BARRIER MAXIMUM AND THERMIONIC MOBILITY IN A GRANULAR OXIDE FILM

1. Statement and conventions

Model film: identical grains of length L along x, separated by flat boundaries normal to x. The current flows along x.

Symbols:
• N: donor density, uniform, all donors ionised.
• Q_t: trap states per boundary area. An empty trap is neutral; a filled one carries −e.
• q: filled traps per boundary area.
• ε = ε_r ε₀: static permittivity. SI units; e > 0.
• m*: effective mass of an isotropic parabolic band with spin degeneracy 2.
• u(x): conduction-band edge measured from its value at the grain centre.
• E_b = u(boundary): barrier height.
• n₀: electron density at the grain centre.

Mobility is defined by σ = e n₀ μ. The reference density is n₀, not the mean density and not N.

Claim. With deep traps and the depletion approximation,

  E_b = e²L²N/(8ε)    for NL < Q_t,
  E_b = e²Q_t²/(8εN)   for NL > Q_t.

The two branches meet at N* = Q_t/L, where E_b has its maximum

  E_b* = e²LQ_t/(8ε).

For nondegenerate electrons emitted over the barrier,

  μ = eL exp(−E_b/kT) / √(2πm*kT).

Two derivations follow. Route A integrates the Poisson equation and counts classical velocities. Route B differentiates an energy and counts quantum modes.

2. Route A: Poisson equation and Maxwell flux

A1. Charge

Put a boundary at x = 0 and the neighbouring grain centre at x = L/2. Deep traps take electrons from the donors until one supply ends:

  q = NL if NL < Q_t (donor electrons run out),
  q = Q_t if NL > Q_t (traps run out).

Depletion approximation: the charge density is eN for 0 < x < W and zero for W < x < L/2. The same holds on the other side of the boundary by mirror symmetry.

A2. First integration

The potential energy is u = −eφ up to a constant, so Poisson's equation φ″ = −ρ/ε becomes

  u″ = e²N/ε  for 0 < x < W.

At the depletion edge u′(W) = 0. In a neutral core this is the absence of field; if W = L/2 it is the mirror symmetry about the grain centre. Hence

  u′(x) = −(e²N/ε)(W − x).

The sheet charge −eq at x = 0 makes u′ jump by −e²q/ε. Mirror symmetry splits the jump equally:

  u′(0⁺) = −e²q/(2ε).

Comparison with the first integral at x = 0 gives

  W = q/(2N).

The condition W ≤ L/2 reads q ≤ NL, which both cases of A1 satisfy.

A3. Second integration

With u(W) = 0,

  u(x) = (e²N/(2ε))(W − x)²,
  E_b = u(0) = e²NW²/(2ε) = e²q²/(8εN).

Insert q:

  NL < Q_t: q = NL, W = L/2, E_b = e²L²N/(8ε).
  NL > Q_t: q = Q_t, W = Q_t/(2N), E_b = e²Q_t²/(8εN).

A4. Maximum

Slopes with respect to N at fixed L and Q_t:

  lower branch: dE_b/dN = +e²L²/(8ε),
  upper branch: dE_b/dN = −e²Q_t²/(8εN²).

The first is positive, the second negative. At N* = Q_t/L both branches give e²LQ_t/(8ε), so E_b is continuous there and N* is the maximum. The slope jumps from +e²L²/(8ε) to −e²L²/(8ε): the maximum is a cusp, not a smooth top.

A5. Flux over a barrier

Let the electrons of a grain be Maxwellian with density n₀ at the centre. An electron moving toward the boundary passes a barrier of height B if its kinetic energy along x exceeds B:

  m*v²/2 > B.

The one-way particle flux is

  Γ(B) = n₀ √(m*/(2πkT)) ∫ v exp(−m*v²/(2kT)) dv, from v = √(2B/m*) to ∞.

Substitute w = m*v²/(2kT), so v dv = (kT/m*) dw. The integral is (kT/m*) exp(−B/kT), and

  Γ(B) = n₀ √(kT/(2πm*)) exp(−B/kT).

A6. Linear response

Let each boundary take a voltage V that drives electrons from left to right. A fraction s of it lowers the barrier seen from the left, and the rest raises the barrier seen from the right:

  B_left = E_b − s eV,  B_right = E_b + (1 − s) eV.

All grains have the same n₀ by periodicity. The magnitude of the current density is

  j = e[Γ(B_left) − Γ(B_right)].

To first order in V the bracket of exponentials is

  exp(−E_b/kT) · [s + (1 − s)] eV/kT = exp(−E_b/kT) · eV/kT.

The fraction s drops out. Therefore

  j = e²n₀V exp(−E_b/kT) / √(2πm*kT).

A7. Mobility

The whole voltage drops at the boundaries, one per length L, so the mean field is V/L. From j = e n₀ μ V/L,

  μ = eL exp(−E_b/kT) / √(2πm*kT).

This completes route A.

3. Route B: energy of transfer and mode counting

B1. Field energy as a function of trapped charge

Start from neutral grains with empty traps and move q electrons per area from the grains to each boundary. They leave ionised donors over a width q/(2N) on each side. Gauss's law gives the magnitude of the electric field at distance x from the boundary:

  F(x) = (eN/ε)(q/(2N) − x).

The field energy per boundary area, both sides together, is

  U(q) = 2 ∫ (ε/2)F² dx, from x = 0 to q/(2N)
     = (e²N²/(3ε)) (q/(2N))³
     = e²q³/(24εN).

B2. The barrier is the derivative of U

Move dq further electrons per area. They leave from the depletion edges, where the band edge has its grain-centre value, and arrive at the boundary, where it is higher by E_b. The electrostatic work is E_b dq. It is stored in the field, so

  E_b = dU/dq = e²q²/(8εN).

No potential profile was needed.

B3. How many traps fill

Let an occupied trap lie at depth δ below the local band edge. In the neutral core the electron chemical potential lies at a distance ζ below the band edge, fixed by

  F(−ζ/kT) = N/N_c,

with the effective density of states N_c and the Fermi integral F defined in B6. Leaving out the mixing entropy of the traps, the free energy per boundary area is

  Φ(q) = U(q) + (ζ − δ)q,
  dΦ/dq = E_b(q) + ζ − δ.

Filling lowers Φ as long as δ > E_b(q) + ζ. Because E_b(q) grows with q, it suffices that this inequality holds at the largest possible q. That value is limited by the number of traps and by the number of donor electrons:

  q = min(Q_t, NL).

Insertion into B2 gives the two branches of the claim.

B4. Maximum without differentiation

Write the barrier as a product:

  E_b = (e²/(8ε)) · q · (q/N).

The first factor after the constant obeys q ≤ Q_t. The second is the total depleted length per grain and obeys q/N ≤ L. Hence

  E_b ≤ e²LQ_t/(8ε).

Equality requires q = Q_t and q = NL together, that is N = Q_t/L. The barrier is highest when the traps and the donor electrons run out at the same doping.

B5. Conductance of one boundary

Treat the grains on the two sides as thermal reservoirs. Let an electron pass with probability 1 if its energy along x exceeds the barrier top E_top, and with probability 0 otherwise. The Landauer formula gives the conductance per area

  G = (2e²/h) ∫ (−∂f/∂E) M(E) dE, from E_top to ∞,

where f is the Fermi function and M(E) the number of open transverse modes per area and spin. The open modes fill a disc in the transverse wavevector plane with ħ²k²/(2m*) < E − E_top:

  M(E) = πk_max²/(2π)² = m*(E − E_top)/(2πħ²).

Set η = (E_F − E_c)/kT with E_c the band edge at the grain centre, and b = E_b/kT. One integration by parts turns the energy integral into ∫ f dE above E_top, which equals kT ln(1 + exp(η − b)). Thus

  G = (2e²/h) (m*kT/(2πħ²)) ln(1 + exp(η − b)).

B6. Density and mobility

The density at the grain centre is

  n₀ = N_c F(η),  N_c = 2(m*kT/(2πħ²))^(3/2),
  F(η) = (2/√π) ∫ √z dz/(1 + exp(z − η)), from 0 to ∞.

Boundaries in series, one per length L, give σ = GL. Dividing by e n₀ and using h = 2πħ,

  μ = [eL/√(2πm*kT)] · ln(1 + exp(η − b)) / F(η).

This form holds for any degree of degeneracy under the premises of B5. In the nondegenerate limit exp(η) → 0, the logarithm tends to exp(η − b) and F(η) to exp(η). The ratio tends to exp(−b), so

  μ = eL exp(−E_b/kT) / √(2πm*kT).

This completes route B.

4. What each route assumes

Shared premises
• Equal grains, flat boundaries, one permittivity throughout.
• Uniform, fully ionised donors and one density Q_t for all boundaries.
• No free-carrier charge in the depleted zones.
• Thermalised grain interiors without resistance of their own.
• Emission over the barrier; no tunnelling and no reflection above the top.
• Voltage per boundary small enough for a linear response.

Premises of route A
• The filling q is put in by hand: traps are taken as deep enough to capture every available electron.
• Mirror symmetry fixes the field at the boundary.
• Maxwell statistics enter at the first step of the transport calculation.

Premises of route B
• The field energy density is εF²/2, which requires a linear dielectric.
• The filling follows from δ > E_b + ζ, with the mixing entropy of the traps left out. The sharp switch at N* therefore needs a margin of many kT in this inequality.
• In the transport calculation Fermi statistics are kept to the end; the nondegenerate limit is its last step.

Three points can be followed further.

(i) Carrier charge. Let NL > Q_t, and let the grain be long enough that u and u′ vanish at its centre. Keep the electrons as n = N exp(−u/kT). Then

  u″ = (e²N/ε)[1 − exp(−u/kT)].

Multiply by u′ and integrate from the centre to the boundary, where |u′| = e²Q_t/(2ε). The corrected barrier E_b′ obeys

  E_b′ − kT[1 − exp(−E_b′/kT)] = e²Q_t²/(8εN).

The right side is the depletion value E_b. Hence E_b′ exceeds E_b by less than kT, and the mobility is multiplied by a factor between 1/e and 1.

(ii) Reference density. Let NL < Q_t. At distance y from the grain centre u = E_b(2y/L)², so the mean density n̄ obeys

  n̄/n₀ = ∫ exp(−bz²) dz, from 0 to 1
     = (1/2)√(π/b) erf(√b).

A mobility defined with n̄ equals μn₀/n̄ and is larger than μ.

(iii) Conductivity below N*. Let the traps be a sharp level with degeneracy factor g, defined by

  filled/empty = g exp[(E_F − E_t)/kT].

The trap level lies at E_t = E_c + E_b − δ. With q = NL < Q_t,

  n₀ = N_c · NL/[g(Q_t − NL)] · exp[−(δ − E_b)/kT].

In σ = e n₀ μ the barrier cancels:

  σ = e²L N_c · NL/[g(Q_t − NL)] · exp(−δ/kT)/√(2πm*kT).

Below N* the exponential in the conductivity contains the trap depth, while that in the mobility contains the barrier. The formula requires n₀ ≪ N, so it does not extend to NL → Q_t.

5. CdO film with 50 nm grains

Inputs: L = 50 nm, T = 300 K, ε_r = 18.1 for rock-salt CdO (compiled value, Crystal data cards). Assumed model parameters: Q_t = 3 × 10¹² cm⁻² and m* = 0.2 mₑ. The barriers and mobilities below are therefore those of the model.

Step A4, the maximum of the barrier, is illustrated by E_b against N for three grain lengths L, with Q_t = 3 × 10¹² cm⁻² and ε_r = 18.1 held fixed. Each barrier rises linearly to a cusp at N* = Q_t/L and then falls along a branch common to all three lengths. Longer grains have a higher maximum at a lower doping.

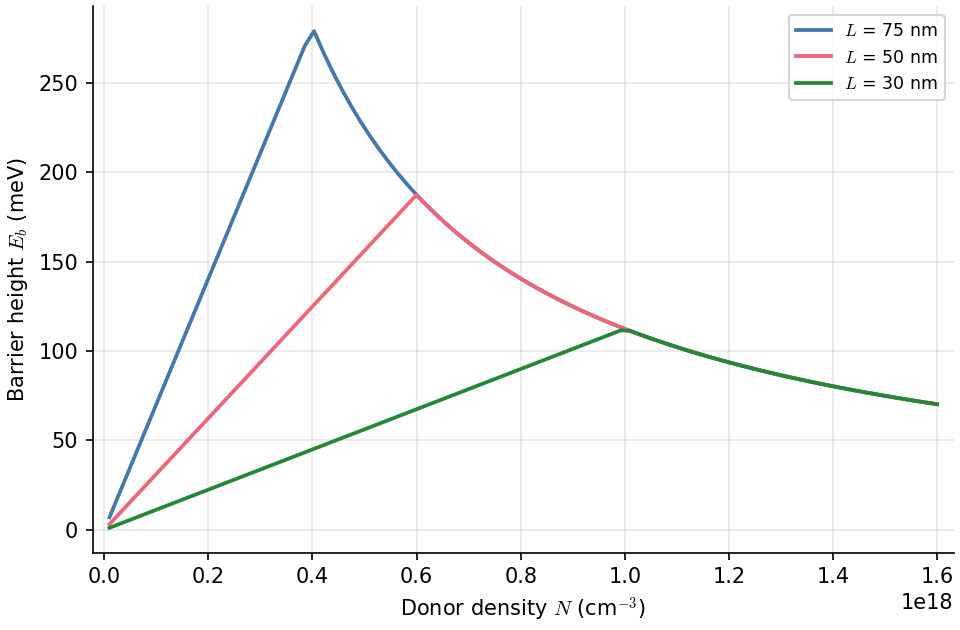

Position and height of the maximum:

  N* = 6.00 × 10¹⁷ cm⁻³,
  E_b* = 187 meV = 7.25 kT.

The mobility prefactor eL/√(2πm*kT) is 1160 cm²/(V s). At N* the mobility is 0.825 cm²/(V s).

Four dopings beside the maximum:

N (cm⁻³) | Depletion | E_b (meV) | μ (cm²/(V s))
2 × 10¹⁷ | total | 62.5 | 104
4 × 10¹⁷ | total | 125 | 9.26
8 × 10¹⁷ | partial | 141 | 5.06
10¹⁸ | partial | 112 | 15.0

Trap depth. The filling condition at N* is δ > E_b* + ζ* = 0.219 eV, where F(−ζ*/kT) = N*/N_c. This threshold is smaller than the CdO band gap of 0.84 eV (thermoreflectance, compiled by Jiangang He 2017). The model takes δ above the threshold by many kT.

Statistics. The assumed mass gives N_c = 2.24 × 10¹⁸ cm⁻³. At the highest doping of the table N/N_c = 0.446, and F(η) = N/N_c gives η = −0.652. The Fermi form of B6 then multiplies the tabulated mobility by 1.17, with the depletion barrier kept.

Carrier charge. At the same doping, correction (i) raises the barrier from 112 meV to 138 meV. With Maxwell statistics kept, it multiplies the tabulated mobility by 0.370. This number uses the premise of a field-free grain centre.

Reference density. At N = 4 × 10¹⁷ cm⁻³ the grain is totally depleted and n̄/n₀ = 0.402. The mobility referred to the mean density is 23.0 cm²/(V s).

6. Two consequences

Temperature. Keep L, N, Q_t, ε and m* independent of T, so that E_b is too. Then

  d ln μ / d(1/kT) = −E_b + kT/2.

The slope of ln μ against 1/kT is −(E_b − kT/2). Plotting ln(μ√T) against 1/kT removes the temperature dependence of the prefactor, and the slope is −E_b.

Grain size. Keep N, Q_t and T fixed and define λ = √(εkT/(e²N)). For L < Q_t/N the barrier is kT L²/(8λ²), and

  d ln μ/dL = 1/L − L/(4λ²).

If 2λ < Q_t/N, the mobility rises up to L = 2λ and then falls until L = Q_t/N. Beyond that length the barrier no longer depends on L and μ grows in proportion to L. The size L = Q_t/N is thus a local minimum of the mobility.

For N = 2 × 10¹⁷ cm⁻³ in the model film, the local maximum lies at L = 22.7 nm and the local minimum at L = 150 nm. The 50 nm grains lie between them, so at this doping a small increase of the grain size lowers μ.